Conical intersection and geometric phase of three s electrons from the London formula

Problem. Three atoms, each with one valence s electron, form a triangle. Find the energies of the two spin doublets, the geometries at which they are degenerate, and the change of the lower state on a closed path through the three spin pairings 12, 23, 31. Apply the results to a model of LiNaK.

Premises and conventions

P1. The nuclei are clamped (Born–Oppenheimer separation). The electronic Hamiltonian Ĥ includes the energy of the frozen cores, is real, contains no spin operators and is symmetric in the three valence electrons. A geometry is given by the distances r₁₂, r₂₃, r₃₁, which obey the strict triangle inequalities. Nucleus 1 lies at the origin, nucleus 2 on a fixed half-axis and nucleus 3 in a fixed half-plane bounded by that axis. A closed path in the distances thus returns each nucleus to its starting point.

P2. Atom i carries one real, normalised s orbital aᵢ of fixed form and sign. Each orbital holds one electron, so the spatial functions are Φ = a₁(1)a₂(2)a₃(3) and its permutations PʳΦ, where Pʳ permutes the electron positions.

P3 (London approximation). The overlap ⟨Φ|PʳΦ⟩ is set to zero for every permutation other than the identity, and ⟨Φ|Ĥ|PʳΦ⟩ is set to zero for the two cyclic permutations. There remain the Coulomb integral Q = ⟨Φ|Ĥ|Φ⟩ and the three exchange integrals Jᵢⱼ = ⟨Φ|Ĥ|PʳᵢⱼΦ⟩, which are taken to be smooth functions of the geometry. They are real by P1 and P2.

P4. Each Jᵢⱼ depends on rᵢⱼ alone, is negative, and has a positive slope gᵢⱼ = dJᵢⱼ/drᵢⱼ. The three functions may differ from one another.

Spin is measured in units of ħ, and matrices are written row by row. The results hold within P1 to P4.

Step 1. Reduction to a spin Hamiltonian

For a three-electron spin function χ, the Pauli principle requires the antisymmetric state

Ψ[χ] = (1/√6) Σ sgn(P) (PʳΦ)(Pˢχ),   (1)

where the sum runs over the six permutations and Pˢ permutes the spins. A matrix element between two such states is a double sum. Since Ĥ commutes with the permutations, each term depends on the relative permutation alone, and each relative permutation occurs six times. This cancels the factor 1/6. Since Ĥ is free of spin, each term factorises:

⟨Ψ[χ′]|Ĥ|Ψ[χ]⟩ = Σ sgn(P) ⟨Φ|Ĥ|PʳΦ⟩ ⟨χ′|Pˢχ⟩.

The same formula with 1 in place of Ĥ gives, by P3, ⟨Ψ[χ′]|Ψ[χ]⟩ = ⟨χ′|χ⟩. In the Hamiltonian element P3 keeps the identity and the three transpositions, whose sign is −1. The problem is therefore an ordinary eigenvalue problem in spin space, with

H = Q − J₁₂P₁₂ − J₂₃P₂₃ − J₃₁P₃₁.   (2)

From here on Pᵢⱼ exchanges spins i and j. A singlet pair has Pᵢⱼ = −1 and contributes +Jᵢⱼ; a triplet pair contributes −Jᵢⱼ. A negative Jᵢⱼ thus favours singlet pairing.

Step 2. The quartet and the three pairings

H commutes with the total spin, so each multiplet can be represented by its component with projection M = 1/2. That space has the basis

|1⟩ = ↓↑↑,  |2⟩ = ↑↓↑,  |3⟩ = ↑↑↓.

Pᵢⱼ interchanges |i⟩ and |j⟩ and leaves the third vector unchanged. Dirac's identity Pᵢⱼ = 1/2 + 2Sᵢ·Sⱼ gives

S² = 3/4 + P₁₂ + P₂₃ + P₃₁.

In this basis every entry of the matrix P₁₂ + P₂₃ + P₃₁ equals 1. The vector (|1⟩ + |2⟩ + |3⟩)/√3 therefore has S² = 15/4 and belongs to the quartet. It is unchanged by each Pᵢⱼ, so its energy is

E(quartet) = Q − (J₁₂ + J₂₃ + J₃₁).   (3)

On the plane orthogonal to this vector the sum of the exchanges vanishes and S² = 3/4. This plane holds the two doublets. It contains the three pairing states, in which one pair is a singlet and the remaining spin points up:

s₁₂ = (|2⟩ − |1⟩)/√2,  s₂₃ = (|3⟩ − |2⟩)/√2,  s₃₁ = (|1⟩ − |3⟩)/√2.

Their sum is zero, and any two of them have the overlap −1/2. Choose the orthonormal basis

u = s₁₂,  v = (|1⟩ + |2⟩ − 2|3⟩)/√6.

Taking scalar products gives

s₂₃ = −u/2 − (√3/2)v,  s₃₁ = −u/2 + (√3/2)v.   (4)

Step 3. The doublet matrix

Pᵢⱼ reverses sᵢⱼ and leaves the vectors orthogonal to it unchanged, so Pᵢⱼ = 1 − 2|sᵢⱼ⟩⟨sᵢⱼ|. With (4), the matrices in the basis (u, v) are

P₁₂ = [[−1, 0], [0, 1]],
P₂₃ = [[1/2, −√3/2], [−√3/2, −1/2]],
P₃₁ = [[1/2, √3/2], [√3/2, −1/2]].

Insertion into (2) gives

H = Q − [[x, y], [y, −x]],   (5)

where Q multiplies the unit matrix and

x = (J₂₃ + J₃₁)/2 − J₁₂,  y = (√3/2)(J₃₁ − J₂₃).   (6)

Step 4. The London formula

The secular equation of (5) is (E − Q)² = x² + y² ≡ ρ², with ρ ≥ 0. Expanding the squares in (6),

ρ² = J₁₂² + J₂₃² + J₃₁² − J₁₂J₂₃ − J₂₃J₃₁ − J₃₁J₁₂.

This is half the sum of the three squared differences. Hence

E± = Q ± ρ = Q ± √( [(J₁₂ − J₂₃)² + (J₂₃ − J₃₁)² + (J₃₁ − J₁₂)²]/2 ).   (7)

A sum of real squares vanishes if and only if each square vanishes. The doublets are therefore degenerate if and only if

J₁₂ = J₂₃ = J₃₁.   (8)

These are two conditions, x = 0 and y = 0. The integral Q affects neither the gap 2ρ nor the eigenvectors.

The same expansion can be written as

ρ² = (J₁₂ + J₂₃ + J₃₁)² − 3(J₁₂J₂₃ + J₂₃J₃₁ + J₃₁J₁₂).

For negative Jᵢⱼ the three products are positive, so ρ < |J₁₂ + J₂₃ + J₃₁|. By (3) the quartet lies above both doublets, and E₋ is the ground level of the model.

Step 5. The intersection is a cone

Let −J₀ be a value taken by all three functions Jᵢⱼ. Each function is strictly increasing, so Jᵢⱼ = −J₀ fixes one distance rᵢⱼ*. If these distances form a triangle, that triangle is a point of degeneracy. As J₀ varies, such points trace a curve, called the seam.

In the coordinates (r₁₂, r₂₃, r₃₁), differentiation of (6) gives

∇x = (−g₁₂, g₂₃/2, g₃₁/2),  ∇y = (√3/2)(0, −g₂₃, g₃₁),

∇x × ∇y = (√3/2)(g₂₃g₃₁, g₃₁g₁₂, g₁₂g₂₃).

The vector product is nonzero by P4, so the two gradients are independent. For a displacement δr from a seam point, ξ = ∇x·δr and η = ∇y·δr can thus serve as coordinates in the plane that the gradients span. With Q* the value of Q at the seam point, (7) becomes

E± = Q* + ∇Q·δr ± √(ξ² + η²) + O(|δr|²).   (9)

The gap opens linearly in every direction of this plane. The two surfaces form a double cone, tilted by the term in ∇Q.

Step 6. The eigenvectors and their sign

Away from the seam put x = ρ cos θ and y = ρ sin θ. The subtraction theorems

cos θ cos(θ/2) + sin θ sin(θ/2) = cos(θ/2),
sin θ cos(θ/2) − cos θ sin(θ/2) = sin(θ/2)

show that (cos(θ/2), sin(θ/2)) is an eigenvector of [[x, y], [y, −x]] with eigenvalue +ρ. Because of the minus sign in (5), it is the lower state. The upper state is orthogonal to it:

χ₋ = cos(θ/2) u + sin(θ/2) v,  χ₊ = −sin(θ/2) u + cos(θ/2) v.   (10)

A real, normalised eigenvector of a nondegenerate level is fixed up to its sign, and continuity along a path fixes that sign once it is chosen at the start. Carrying the state along a path means this continuous choice. It is given by (10) with θ followed continuously, that is, with

dθ = (x dy − y dx)/ρ².   (11)

On a closed path that avoids the seam, x and y return to their initial values. Thus θ changes by 2πn, where the integer n is the winding number of the point (x, y) about the origin. The half-angle changes by πn, and

χ₋ → (−1)ⁿ χ₋.   (12)

The state (1) is linear in χ, and Φ returns to itself by P1 and P2. The full electronic function Ψ[χ₋] therefore acquires the same factor. If a product of a nuclear function and Ψ[χ₋] is to be single-valued, the nuclear function must acquire it too.

The factor can be expressed as a geometric phase. From (10), dχ₋ = (dθ/2)χ₊, so that ⟨χ₋|dχ₋⟩ = 0. The complex vector ζ = exp(iθ/2)χ₋ is single-valued, because both of its factors acquire (−1)ⁿ. Its Berry phase is

γ = i∮⟨ζ|dζ⟩ = −(1/2)∮dθ = −nπ,   (13)

and exp(iγ) = (−1)ⁿ, in agreement with (12).

Step 7. The circuit through the three pairings

Let Jₘ be the mean of the three exchange integrals. Solving (6) for them gives J₁₂ = Jₘ − 2x/3, J₂₃ = Jₘ + x/3 − y/√3 and J₃₁ = Jₘ + x/3 + y/√3. In polar form,

Jᵢⱼ = Jₘ − (2/3)ρ cos(θ − φᵢⱼ),  with φ₁₂ = 0, φ₂₃ = 2π/3, φ₃₁ = 4π/3.   (14)

Call Vᵢⱼ a geometry at which Jᵢⱼ is more negative than the other two integrals and those two are equal. By (14), θ = φᵢⱼ there, modulo 2π. Also by (14), the weakest exchange (the least negative integral) belongs to the pair whose φᵢⱼ lies farthest from θ on the circle.

Take a closed path V₁₂ → V₂₃ → V₃₁ → V₁₂ that avoids the seam. Require that on each leg the pair named at neither end has the weakest exchange. Start with θ = 0 and χ₋ = u = s₁₂.

First leg. J₃₁ is weakest, which confines θ to the interval from 0 to 2π/3. At the end θ = 2π/3, and (10) and (4) give χ₋ = u/2 + (√3/2)v = −s₂₃.

Second leg. J₁₂ is weakest, which confines θ to the interval from 2π/3 to 4π/3. At the end χ₋ = −u/2 + (√3/2)v = s₃₁.

Third leg. J₂₃ is weakest, which confines θ to the interval from 4π/3 to 2π. At the end χ₋ = −u = −s₁₂.

The lower state thus passes through the sequence

s₁₂ → −s₂₃ → s₃₁ → −s₁₂.   (15)

It returns with its sign reversed: n = 1 and γ = −π, which equals π modulo 2π. On each leg the vector turns by π/3 in the doublet plane. The product of the overlaps between the three corner states is

⟨s₁₂|s₂₃⟩⟨s₂₃|s₃₁⟩⟨s₃₁|s₁₂⟩ = −1/8.   (16)

Each state occurs twice in this product, so no choice of signs can make all three overlaps positive.

Step 8. Symmetry is not needed

For three like atoms the functions Jᵢⱼ coincide, and (8) describes the equilateral triangles. A triangle of three unlike atoms has the point group Cₛ, whose sole operation besides the identity is reflection in the molecular plane. Its irreducible representations are one-dimensional, and both doublets are even under the reflection because the s orbitals are. Point symmetry then forces no degeneracy. Steps 1 to 7 used no relation among the three functions Jᵢⱼ, so (8), (9) and (15) hold for unlike atoms as well.

Conversely, the sign reversal proves that a degeneracy exists. The geometries allowed by P1 form a convex set, so a closed path can be shrunk to a point within it. Suppose that ρ > 0 on the whole surface swept out. Then n varies continuously during the shrinking and, being an integer, stays constant. For a point n = 0. A path with n = 1 therefore forces ρ = 0 somewhere on every such surface.

Now add to (5) a real symmetric matrix that depends smoothly on the geometry. It shifts Q and changes (x, y) by some (δx, δy). If δx² + δy² < ρ² all along the path, the point (x + tδx, y + tδy) avoids the origin for 0 ≤ t ≤ 1, and n is unchanged. Such a perturbation leaves both the sign reversal and the existence of an enclosed degeneracy intact.

Numerical illustration: a model of LiNaK

Number the atoms 1 = Li, 2 = Na, 3 = K, and take

Jᵢⱼ = −Aᵢⱼ exp[−bᵢⱼ(rᵢⱼ − dᵢⱼ)],

which satisfies P4. The following parameters are assumed round values, so the results are those of the model and not of the real molecule.

Li–Na: A₁₂ = 0.45 eV, b₁₂ = 1.1 Å⁻¹, d₁₂ = 2.9 Å
Na–K: A₂₃ = 0.35 eV, b₂₃ = 0.9 Å⁻¹, d₂₃ = 3.5 Å
K–Li: A₃₁ = 0.40 eV, b₃₁ = 1.0 Å⁻¹, d₃₁ = 3.3 Å

(a) The intersection. Condition (8) gives the seam

rᵢⱼ* = dᵢⱼ + ln(Aᵢⱼ/J₀)/bᵢⱼ.

For the choice J₀ = 0.30 eV,

r₁₂* = 3.269 Å,  r₂₃* = 3.671 Å,  r₃₁* = 3.588 Å.

The doublets are degenerate at this scalene triangle. By (3) the quartet lies 3J₀ = 0.90 eV above them.

(b) A loop around it. Let φ run from 0 to 2π along

rᵢⱼ = rᵢⱼ* − (λ/bᵢⱼ) cos(φ − φᵢⱼ),  with λ = 0.3.

All distances stay between 3.00 Å and 4.00 Å. The upper bound is less than twice the lower, so the triangle inequalities hold throughout. On this loop

Jᵢⱼ = −J₀ exp[λ cos(φ − φᵢⱼ)].

The integrals are ordered as in (14), with φ in place of θ. The loop therefore passes through V₁₂, V₂₃ and V₃₁ at φ = 0, 2π/3 and 4π/3, and it meets the requirement of Step 7 on each leg.

To leading order in λ, comparison with (14) gives θ = φ and ρ = 3J₀λ/2. The gap of the cone (9) is then 3J₀λ = 0.270 eV. The table gives the gap from (7), the angle θ from integration of (11), and the overlap cos(θ/2) of the carried state with the initial state.

φ/π     r₁₂/Å    r₂₃/Å    r₃₁/Å    2ρ/eV    θ/π      cos(θ/2)
0       2.996    3.838    3.738    0.293    0        1
2/9     3.060    3.613    3.870    0.263    0.201    0.951
4/9     3.221    3.416    3.870    0.263    0.466    0.744
2/3     3.405    3.338    3.738    0.293    0.667    0.500
8/9     3.525    3.416    3.536    0.263    0.868    0.207
10/9    3.525    3.613    3.358    0.263    1.132    -0.207
4/3     3.405    3.838    3.288    0.293    1.333    -0.500
14/9    3.221    3.985    3.358    0.263    1.534    -0.744
16/9    3.060    3.985    3.536    0.263    1.799    -0.951
2       2.996    3.838    3.738    0.293    2.000    -1.000

The geometry and the gap return to their initial values, while the overlap goes from 1 to −1. Direct diagonalisation of (2) at the three corners gives lowest eigenvectors whose cyclic overlap product is -0.125, in agreement with (16).

(c) The same loop moved off the seam. Increase r₁₂ by 3λ/b₁₂ = 0.818 Å at every point; the triangle inequalities still hold. Now |J₁₂| ≤ J₀ exp(−2λ), while |J₂₃| and |J₃₁| are at least J₀ exp(−λ). The pair Li–Na has the weakest exchange all the way round, so θ stays between 2π/3 and 4π/3 and n = 0. The lower state of the LiNaK model returns unchanged on this displaced loop, whereas on the loop (b), which encircles the conical intersection, it returns with its sign reversed.

How does the sign reversal build up along one loop and fail to appear along the other? The plot shows the overlap cos[(θ − θ₀)/2] of the carried lower state with the initial state as a function of φ, for λ = 0.3, where θ₀ is the value of θ at φ = 0. On loop (b) the overlap falls smoothly from 1, through 1/2 at V₂₃ and −1/2 at V₃₁, to −1, whereas on the displaced loop (c) it dips only slightly and returns to 1.

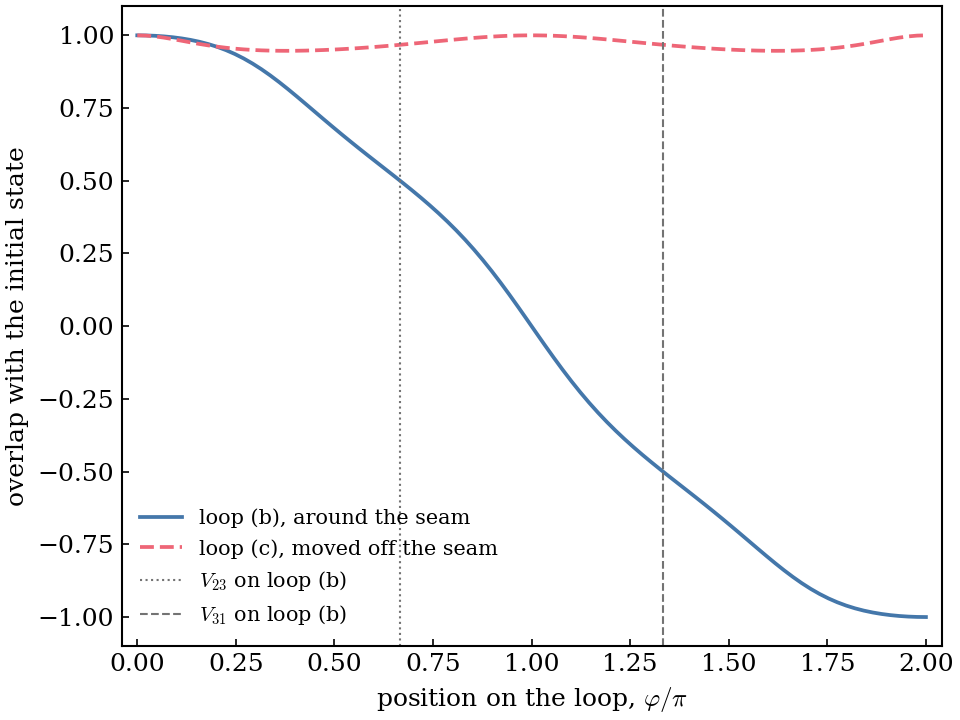

